\section*{Question}

A flat silicon wafer carries a uniform oxide of thickness $x_i$ and is oxidised further in steam at one fixed temperature. The partial pressure of steam, $p(t)\ge 0$, varies with time and is piecewise continuous. Find the oxide thickness $x(t)$, show how it depends on the pressure history, and evaluate it for a two-step run with a pressure ramp between the steps.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Transport is one-dimensional. The coordinate $z$ runs from the outer oxide surface, $z=0$, to the silicon interface, $z=x(t)$. The oxide is rigid, and $z$ is fixed to it.
\item The oxidant is dissolved water with concentration $C(z,t)$. The concentration in equilibrium with the gas follows Henry's law, $C^*=Kp$.
\item Oxidant enters the surface with flux $h(C^*-C_0)$, diffuses with diffusivity $D$, and reacts at the interface with flux $kC_i$. Here $C_0=C(0,t)$ and $C_i=C(x,t)$. Fluxes are positive towards the silicon.
\item The reaction is $\mathrm{Si}+2\,\mathrm{H_2O}\rightarrow\mathrm{SiO_2}+2\,\mathrm{H_2}$. The hydrogen leaves without affecting the other steps. The number of water molecules consumed per unit volume of new oxide is $N$, which is twice the number density of $\mathrm{SiO_2}$ units.
\item The quantities $D$, $h$, $k$, $K$ and $N$ are positive and independent of pressure, time and thickness.
\item In parts (a) to (c) transport is quasi-steady: at each instant the three fluxes in premise 3 are equal. Part (d) drops this premise.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Growth rate at a given pressure (4 marks)}

In the quasi-steady state the concentration profile is linear, so the diffusive flux is $D(C_0-C_i)/x$. Call the common flux $F$. Then
\begin{equation}
F=h(C^*-C_0)=\frac{D}{x}(C_0-C_i)=kC_i .
\end{equation}
Each equality gives one concentration difference:
\begin{equation}
C^*-C_0=\frac{F}{h},\qquad C_0-C_i=\frac{Fx}{D},\qquad C_i=\frac{F}{k}.
\end{equation}
Adding the three removes $C_0$ and $C_i$:
\begin{equation}
C^*=F\left(\frac1h+\frac1k+\frac{x}{D}\right).
\end{equation}
Growth by $dx$ consumes $N\,dx$ molecules per unit area, so $N\,dx/dt=F$. With $C^*=Kp$,
\begin{equation}
\frac{dx}{dt}=\frac{Kp/N}{1/h+1/k+x/D}.
\end{equation}
Multiply numerator and denominator by $2D$ and define
\begin{equation}
A=2D\left(\frac1h+\frac1k\right),\qquad b=\frac{2DK}{N},\qquad B=bp .
\end{equation}
The growth rate becomes
\begin{equation}
\frac{dx}{dt}=\frac{b\,p(t)}{A+2x}.
\label{rate}
\end{equation}
By premise 5, $A$ and $b$ are constants of the run. The pressure enters through the factor $p(t)$ in the numerator.

\subsection*{(b) The pressure-dose law (4 marks)}

Multiply \eqref{rate} by $A+2x$, which is positive. The left side is then a total derivative:
\begin{equation}
(A+2x)\frac{dx}{dt}=\frac{d}{dt}\left(x^2+Ax\right)=b\,p(t).
\end{equation}
Between jumps of $p$ this can be integrated by the fundamental theorem of calculus. The thickness is continuous across a jump, because the growth rate is finite. The contributions of successive intervals therefore add without extra terms. With the pressure dose
\begin{equation}
\Pi(t)=\int_0^t p(t')\,dt' ,
\end{equation}
the result is
\begin{equation}
x^2+Ax=x_i^2+Ax_i+b\,\Pi(t).
\label{dose}
\end{equation}
For given $x_i$, $A$ and $b$, the right side contains the pressure history through $\Pi$ alone. The left side increases strictly with $x$ for $x\ge0$, so each dose fixes one thickness. Two histories with equal doses therefore end at the same thickness.

\subsection*{(c) Thickness, ramps and the order of steps (4 marks)}

Add $A^2/4$ to both sides of \eqref{dose} to complete the squares:
\begin{equation}
\left(x+\frac A2\right)^2=\left(x_i+\frac A2\right)^2+b\,\Pi .
\end{equation}
Since $x+A/2>0$, the positive root applies:
\begin{equation}
x=-\frac A2+\sqrt{\left(x_i+\frac A2\right)^2+b\,\Pi}.
\label{thickness}
\end{equation}

Consider a run that holds $p_1$ for a time $t_1$, ramps linearly to $p_2$ in a time $t_r$, and holds $p_2$ for a time $t_2$. The ramp contributes
\begin{equation}
\int_0^{t_r}\left[p_1+(p_2-p_1)\frac{t}{t_r}\right]dt
=p_1t_r+\frac{(p_2-p_1)t_r}{2}=\frac{p_1+p_2}{2}\,t_r ,
\end{equation}
so the total dose is
\begin{equation}
\Pi=p_1t_1+\frac{p_1+p_2}{2}\,t_r+p_2t_2 .
\label{total}
\end{equation}

Run the same history backwards: first $p_2$, then the falling ramp, then $p_1$. The three terms in \eqref{total} are added in another order, and the final thickness is unchanged. The growth within a given step does change. A step of dose $\theta$ that starts at thickness $x_0$ adds
\begin{equation}
\Delta x=\sqrt{\left(x_0+\frac A2\right)^2+b\theta}-\left(x_0+\frac A2\right)
=\frac{b\theta}{\sqrt{(x_0+A/2)^2+b\theta}+x_0+A/2}.
\end{equation}
The second form follows on multiplying and dividing by the sum of the root and $x_0+A/2$. Its denominator increases with $x_0$, so a step of fixed positive dose adds less oxide when it comes later, on a thicker layer.

A run at constant pressure $p_1>0$ reaches the same final thickness in the equivalent time $t_{\mathrm{eq}}=\Pi/p_1$.

\subsection*{(d) Bounds without the quasi-steady premise (6 marks)}

When the pressure changes, the amount of dissolved water in the oxide changes too, and the three fluxes need not be equal. Keep premises 1 to 5 and replace premise 6 by the diffusion equation
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2},\qquad 0<z<x(t).
\end{equation}
At the surface, $-D\,\partial_zC=h(C^*-C_0)$. At the interface, the arriving flux supplies the reaction and also fills the newly formed oxide to concentration $C_i$:
\begin{equation}
-D\,\partial_zC\big|_{x}=kC_i+C_i\frac{dx}{dt},\qquad N\frac{dx}{dt}=kC_i .
\label{interface}
\end{equation}

\textbf{Weighted balance.} Use the weight $w(z)=1/h+z/D$, for which $w''=0$. Two integrations by parts give
\begin{equation}
\int_0^x w\,\frac{\partial C}{\partial t}\,dz
=\Big[Dw\,\partial_zC-C\Big]_0^x .
\end{equation}
At $z=0$ the bracket equals $-(C^*-C_0)-C_0=-C^*$. At $z=x$ it equals $-w(x)\left(kC_i+C_i\,dx/dt\right)-C_i$. The upper limit of the integral moves, so Leibniz's rule adds $w(x)C_i\,dx/dt$ to its time derivative. This cancels the filling term:
\begin{equation}
\frac{d}{dt}\int_0^x wC\,dz=C^*-kC_i\left[w(x)+\frac1k\right].
\end{equation}
Now $kC_i=N\,dx/dt$ and $w(x)+1/k=(A+2x)/(2D)$. Multiply by $2D/N$ and define the storage term
\begin{equation}
Q(t)=\frac{2D}{N}\int_0^x w(z)\,C(z,t)\,dz .
\end{equation}
Then
\begin{equation}
\frac{d}{dt}\left(x^2+Ax+Q\right)=b\,p(t).
\end{equation}
With $G(x)=x^2+Ax$ and $Q_i=Q(0)$, integration gives
\begin{equation}
G(x)=G(x_i)+b\,\Pi+Q_i-Q .
\label{storage}
\end{equation}

\textbf{Bound on the storage term.} Let $p_m>0$ be an upper bound of the pressure during the run, let $C_m=Kp_m$, and let the initial profile satisfy $0\le C\le C_m$. As a concentration, $C$ stays non-negative. By the maximum principle for the diffusion equation, a value above $C_m$ would require a maximum above $C_m$ at one of the two boundaries.
\begin{itemize}
\item At $z=0$, the surface condition would give $\partial_zC=h(C_0-C^*)/D>0$, so $C$ would be larger just inside the oxide.
\item At $z=x$, condition \eqref{interface} would give $\partial_zC<0$, so $C$ would again be larger just inside.
\end{itemize}
Both cases contradict a maximum at the boundary, hence $0\le C\le C_m$ throughout. It follows that
\begin{equation}
0\le Q\le\frac{2DC_m}{N}\int_0^x\left(\frac1h+\frac zD\right)dz
=\frac{C_m}{N}\left(x^2+\frac{2D}{h}x\right)\le\varepsilon\,G(x),
\qquad \varepsilon=\frac{Kp_m}{N}.
\end{equation}
The last inequality uses $2D/h<A$. The same bound at $t=0$ is $0\le Q_i\le\varepsilon G(x_i)$. Inserting the extreme values into \eqref{storage} gives
\begin{equation}
\frac{G(x_i)+b\,\Pi}{1+\varepsilon}\;\le\;G(x)\;\le\;(1+\varepsilon)\,G(x_i)+b\,\Pi .
\label{bounds}
\end{equation}
These bounds hold for every pressure history allowed by the premises, including jumps and fast ramps. For fixed $x_i$, $A$, $b$ and $\Pi$, both sides tend to $G(x_i)+b\,\Pi$ as $\varepsilon\to0$, which recovers the dose law \eqref{dose}.

\subsection*{(e) Numerical illustration (4 marks)}

The starting oxide is $x_i=$ 50 nm thick. Pure steam is held at 1 atm for 1200 s, raised linearly to 5 atm in 300 s, and held there for 600 s. The model system has an assumed $A=$ 200 nm and an assumed parabolic rate constant $B=$ 80 nm$^2$/s at 1 atm, so $b=$ 80 nm$^2$/(s atm). The results belong to this model.

By \eqref{total}, the three segments contribute 1200, 900 and 3000 atm s. The total is
\begin{equation}
\Pi=5100\ \text{atm s},\qquad
b\,\Pi=0.408\ \mu\text{m}^2 .
\end{equation}
Equation \eqref{thickness}, applied with the dose accumulated at the end of each segment, gives:

\begin{center}
\begin{tabular}{lcc}
End of segment & Accumulated dose (atm s) & Thickness (nm)\\ \hline
First hold & 1200 & 244.2\\
Ramp & 2100 & 336.5\\
Second hold & 5100 & 556.1
\end{tabular}
\end{center}

In the reversed run the high-pressure hold comes first and takes the oxide from 50 nm to 412.3 nm. That hold adds 362.3 nm, against 219.7 nm in the original order. The falling ramp and the low-pressure hold then bring the layer to 556.1 nm, the same final thickness. A run held at 1 atm throughout would need $t_{\mathrm{eq}}=$ 5100 s.

Time $t$ runs from 0 to 2100 s in the plot of the thickness $x(t)$ for the original and the reversed run, with $x_i=$ 50 nm, $A=$ 200 nm and $b=$ 80 nm$^2$/(s atm) held fixed. The reversed run has the thicker oxide at every intermediate time, but the two curves meet at the end, at 556.1 nm.

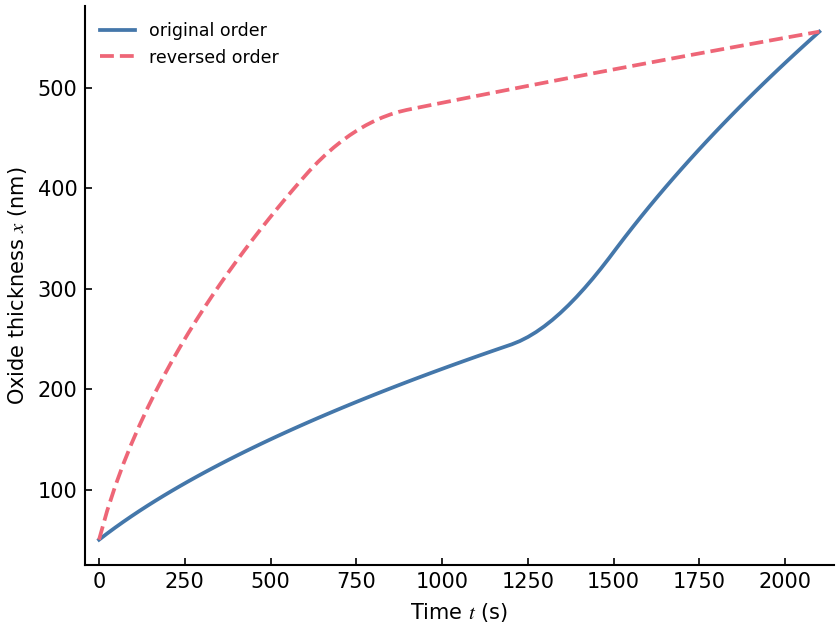

For the bounds of part (d), take an assumed ratio $Kp/N=$ 0.001 at 1 atm. The highest pressure then gives $\varepsilon=$ 0.00500. Solving $G(x)=g$ as $x=-A/2+\sqrt{A^2/4+g}$ for the two sides of \eqref{bounds} places the final thickness between 554.5 nm and 556.2 nm, without the quasi-steady premise.

\textbf{Answer.} The dose law gives a final oxide thickness of 556.1 nm.